# Thermal phonon weights for capture at a trap

An electron falls from a fixed-energy band state into a defect level, and the electronic energy it releases goes into lattice vibrations. The model has one harmonic mode of angular frequency $\omega$. Capture shifts the equilibrium position of this mode and leaves its frequency unchanged. The electronic coupling $V$ is independent of the vibrational coordinate (Condon approximation). Before capture the mode is in thermal equilibrium at temperature $T$, with mean occupation

$$n=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

The integer $p$ is the final number of quanta minus the initial number, so $p>0$ means net emission and $p<0$ net absorption. The weight $W_p$ is the thermally averaged squared overlap of vibrational states whose quantum numbers differ by $p$. Six problems lead to its closed form and then to a trap in a gate oxide. At each pause, write down your prediction before you read on.

## Problem 1. From a shifted parabola to an operator

Before capture the vibrational Hamiltonian is $\hbar\omega(a^\dagger a+\tfrac12)$ with $[a,a^\dagger]=1$. After capture it is $\hbar\omega(b^\dagger b+\tfrac12)$ with $b=a+g$ and $g$ real, apart from a constant electronic energy. Relate $g$ to the shift of the equilibrium position, and write $W_p$ as a thermal average over matrix elements of one operator.

### Solution

For a mode of mass $M$ the coordinate is $x=\sqrt{\hbar/2M\omega}\,(a+a^\dagger)$. Replacing $a$ by $a+g$ therefore replaces $x$ by $x+\Delta$ with $\Delta=2g\sqrt{\hbar/2M\omega}$. The minimum moves by a distance $|\Delta|$. Define the Huang–Rhys factor as

$$S=g^2=\frac{M\omega\Delta^2}{2\hbar}.$$

The elastic energy of the shift is $\tfrac12M\omega^2\Delta^2=S\hbar\omega$, so $S$ is the relaxation energy counted in quanta.

**Pause and predict.** Which unitary operator turns $a$ into $a+g$?

It is the displacement operator $D(\gamma)=\exp(\gamma a^\dagger-\gamma^*a)$ at $\gamma=g$, because $D^\dagger(g)\,a\,D(g)=a+g=b$. Hence $b^\dagger b=D^\dagger(g)\,a^\dagger a\,D(g)$, and the final state with $k$ quanta is $D^\dagger(g)|k\rangle$. Its overlap with the initial state $|m\rangle$ is $\langle k|D(g)|m\rangle$.

With $q=e^{-\hbar\omega/k_BT}$ the initial probabilities are $P_m=(1-q)q^m$, and

$$W_p=\sum_m P_m\,\bigl|\langle m+p|D(g)|m\rangle\bigr|^2 ,$$

where the sum runs over all $m\ge0$ with $m+p\ge0$.

## Problem 2. The thermal average of a displacement

Show that in thermal equilibrium, for any complex $\gamma$,

$$\langle D(\gamma)\rangle=e^{-|\gamma|^2(n+1/2)} .$$

### Solution

If $[A,B]$ is a number, then $e^{A+B}=e^Ae^Be^{-[A,B]/2}$. Take $A=\gamma a^\dagger$ and $B=-\gamma^*a$, for which $[A,B]=|\gamma|^2$. This gives

$$D(\gamma)=e^{-|\gamma|^2/2}\,e^{\gamma a^\dagger}e^{-\gamma^*a}.$$

**Pause and predict.** Expand both exponentials. Which products of $a^\dagger$ and $a$ survive the thermal average?

The density operator is diagonal in the number states, so the products with equal powers survive. Their averages are factorial moments of $P_m$:

$$\langle (a^\dagger)^ka^k\rangle=(1-q)\sum_{m\ge k}\frac{m!}{(m-k)!}q^m=(1-q)\,q^k\frac{d^k}{dq^k}\frac1{1-q}=k!\left(\frac q{1-q}\right)^k=k!\,n^k .$$

The last step uses $n=q/(1-q)$. Therefore

$$\langle e^{\gamma a^\dagger}e^{-\gamma^*a}\rangle=\sum_{k\ge0}\frac{(-|\gamma|^2)^k}{(k!)^2}\,k!\,n^k=e^{-n|\gamma|^2}.$$

Multiplication by $e^{-|\gamma|^2/2}$ gives the stated average.

## Problem 3. All the weights in one function

Define $G(\theta)=\sum_pW_pe^{ip\theta}$ for real $\theta$. Show that

$$G(\theta)=\exp\left\{S(n+1)(e^{i\theta}-1)+Sn(e^{-i\theta}-1)\right\}.$$

### Solution

Let $N=a^\dagger a$. The phase $e^{ip\theta}$ splits into $e^{i(m+p)\theta}$ for the final state and $e^{-im\theta}$ for the initial state. Summing over a complete set of final states gives

$$G(\theta)=\left\langle D^\dagger(g)\,e^{i\theta N}D(g)\,e^{-i\theta N}\right\rangle .$$

**Pause and predict.** What does the rotation $e^{i\theta N}$ do to the displacement?

It turns $a^\dagger$ into $a^\dagger e^{i\theta}$, so $e^{i\theta N}D(g)e^{-i\theta N}=D(ge^{i\theta})$. Since $D^\dagger(g)=D(-g)$, two displacements remain to be multiplied. The rule for a numerical commutator gives

$$D(\alpha)D(\beta)=e^{(\alpha\beta^*-\alpha^*\beta)/2}D(\alpha+\beta).$$

For $\alpha=-g$ and $\beta=ge^{i\theta}$ the exponent of the prefactor is $iS\sin\theta$. The combined displacement is $\gamma=g(e^{i\theta}-1)$, with $|\gamma|^2=2S(1-\cos\theta)$. Problem 2 then yields

$$G(\theta)=\exp\left\{iS\sin\theta-S(2n+1)(1-\cos\theta)\right\}.$$

Writing the sine and cosine as exponentials gives the coefficient $S(n+1)$ for $e^{i\theta}$, the coefficient $Sn$ for $e^{-i\theta}$ and the constant $-S(2n+1)$. This is the required form.

The function $\exp\{\lambda(e^{i\theta}-1)\}$ belongs to a Poisson distribution of mean $\lambda$. Thus $p$ is distributed like the difference of two independent Poisson numbers, one of mean $S(n+1)$ and one of mean $Sn$.

## Problem 4. The Bessel form

Extract $W_p$ from $G(\theta)$ for $n>0$ and every integer $p$. Then find the sum, mean and variance of the distribution, and compare $W_{-p}$ with $W_p$.

### Solution

Set $t=e^{i\theta}$, so that

$$G=e^{-S(2n+1)}\,e^{S(n+1)t}\,e^{Sn/t}.$$

**Pause and predict.** To obtain $t^p$ with $p\ge0$, take $k$ factors of $1/t$ from the last exponential. How many factors of $t$ must the other one supply?

It must supply $p+k$. Summing over $k$ gives

$$W_p=e^{-S(2n+1)}\,[S(n+1)]^p\sum_{k\ge0}\frac{[S^2n(n+1)]^k}{k!\,(p+k)!},\qquad p\ge0. \tag{A}$$

The modified Bessel function has the series

$$I_p(z)=\sum_{k\ge0}\frac{(z/2)^{p+2k}}{k!\,(p+k)!}.$$

With $z=2S\sqrt{n(n+1)}$ the factor $(z/2)^p$ is $S^p[n(n+1)]^{p/2}$. The prefactor in (A) contains $S^p(n+1)^p$, which is larger by the factor $[(n+1)/n]^{p/2}$. Hence

$$\boxed{W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}I_p\!\left(2S\sqrt{n(n+1)}\right)} \tag{B}$$

For $p<0$ the two exponentials exchange roles. Since $I_{-p}=I_p$ for integer $p$, formula (B) holds for negative $p$ as well.

The sum of the weights is $G(0)=1$:

$$\sum_{p=-\infty}^{\infty}W_p=1 .$$

The difference of two independent Poisson numbers has the difference of their means as its mean and the sum of their means as its variance:

$$\langle p\rangle=S,\qquad \langle(p-S)^2\rangle=S(2n+1).$$

Heating leaves the mean in place and widens the distribution.

**Pause and predict.** In the ratio $W_{-p}/W_p$, which factors of (B) cancel?

The exponential and the Bessel function cancel, which leaves

$$\frac{W_{-p}}{W_p}=\left(\frac{n}{n+1}\right)^p=e^{-p\hbar\omega/k_BT}.$$

This is detailed balance between net absorption and net emission of the same energy.

## Problem 5. The first effect of warming

Let $p\ge0$ and $S>0$ be fixed. Find $W_p$ at zero temperature and its relative change to first order in $n$. When does warming first raise the weight?

### Solution

As $T\to0$, $n\to0$, and the term $k=0$ of (A) survives:

$$W_p(0)=e^{-S}\frac{S^p}{p!}.$$

Dividing (A) by this value gives

$$\frac{W_p(T)}{W_p(0)}=e^{-2Sn}\,(1+n)^p\;p!\sum_{k\ge0}\frac{[S^2n(n+1)]^k}{k!\,(p+k)!}.$$

**Pause and predict.** Each of the three factors starts at 1. What is the term linear in $n$ in each?

The exponential contributes $-2Sn$ and the power contributes $pn$. In the sum, the term $k=1$ contributes $S^2n/(p+1)$, while terms with $k\ge2$ start at order $n^2$. Together,

$$\frac{W_p(T)}{W_p(0)}=1+n\left[p-2S+\frac{S^2}{p+1}\right]+O(n^2).$$

Since $(p+1-S)^2/(p+1)=p+1-2S+S^2/(p+1)$, the bracket can be written with a square:

$$\boxed{\frac{W_p(T)}{W_p(0)}=1+n\left[\frac{(p+1-S)^2}{p+1}-1\right]+O(n^2)} \tag{C}$$

The weight rises at first if $|p+1-S|>\sqrt{p+1}$ and falls at first if the inequality is reversed. At equality the linear term vanishes.

## Problem 6. A gate-oxide trap from 4 K to 300 K

A model gate oxide contains a trap with an assumed phonon energy $\hbar\omega=$ 40 meV and an assumed Huang–Rhys factor $S=$ 10. The electronic energy released between the two vibrational minima is $E_0=p\hbar\omega$ with an assumed $p=$ 20. How does the capture rate change between 4 K and 300 K? What changes for a second level with the same $S$ and $\hbar\omega$ but an assumed $p=$ 10?

### Solution

The first level releases 0.800 eV, and the relaxation energy $S\hbar\omega$ is 0.400 eV. Both parabolas have the same zero-point energy, so energy conservation requires net emission of $p$ quanta.

Fermi's golden rule gives a sum of delta functions at $E_0=p'\hbar\omega$, where $p'$ runs over the integers. The model replaces each delta function by a box of unit area and full width $\hbar\omega$, centred at the same energy. At $E_0=p\hbar\omega$ one box contributes, with height $1/\hbar\omega$:

$$R(T)=\frac{2\pi}{\hbar}\,\frac{|V|^2}{\hbar\omega}\,W_p(T).$$

The coupling $V$, the energy $E_0$ and $\omega$ are taken as independent of temperature. The rate ratio is then the weight ratio: $R(T)/R(0)=W_p(T)/W_p(0)$.

**Pause and predict.** Does warming first raise or lower the rate of the first level?

Here $|p+1-S|=$ 11 and $\sqrt{p+1}=$ 4.58, so the rate rises. The bracket in (C) is 4.76. The table compares the full ratio from (A), which equals (B), with the first-order ratio from (C).

| $T$ (K) | $n$ | $W_p(T)$ | full $R(T)/R(0)$ | first-order $R(T)/R(0)$ |
|---|---|---|---|---|
| 4 | 4.00 × 10⁻⁵¹ | 0.00187 | 1.0000 | 1.0000 |
| 100 | 0.00973 | 0.00195 | 1.0469 | 1.0464 |
| 200 | 0.109 | 0.00295 | 1.5794 | 1.5185 |
| 300 | 0.270 | 0.00487 | 2.6082 | 2.2875 |

Between 4 K and 300 K the capture rate grows by a factor of 2.61. At 300 K the first-order ratio lies below the full ratio by 12.3 percent of the latter.

To find where the rate has doubled, set the full ratio equal to 2 and solve for the occupation. The result is $n=$ 0.178. Inverting the Bose formula gives

$$T=\frac{\hbar\omega}{k_B\ln(1+1/n)},$$

which is 246 K.

**Pause and predict.** The second level sits at $p=S$, the mean of the distribution. What should thermal widening do to its weight?

The bracket in (C) is now −0.909, so the weight falls at first. At 300 K the full ratio from (A) is 0.814, and the second level captures more slowly than at zero temperature.

On warming, the full rate ratio rises for the level with $p=$ 20 and falls for the level with $p=$ 10. Both are plotted against temperature for $S=$ 10 and $\hbar\omega=$ 40 meV, together with the first-order ratio from (C) for $p=$ 20, which drops increasingly below the full one towards 300 K.

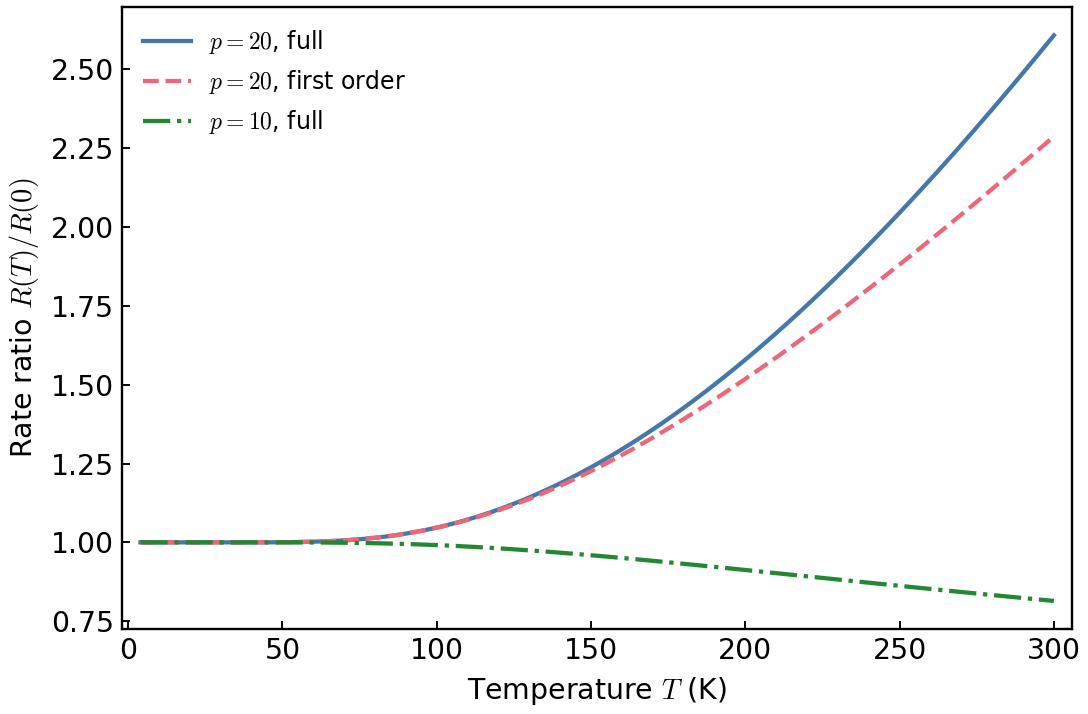

The widths show where the weight goes. The standard deviation $\sqrt{S(2n+1)}$ grows from 3.16 at zero temperature to 3.93 at 300 K, while the mean stays at 10. The level at the mean loses weight, and the level with $p=$ 20 on the flank gains it.

For the reverse process at the first level, the phonons must supply $p\hbar\omega$. Detailed balance gives $W_{-p}/W_p=$ 3.64 × 10⁻¹⁴ at 300 K. With the same $|V|$ and the same box width, this is also the ratio of the emission rate back into the single band state to the capture rate from it.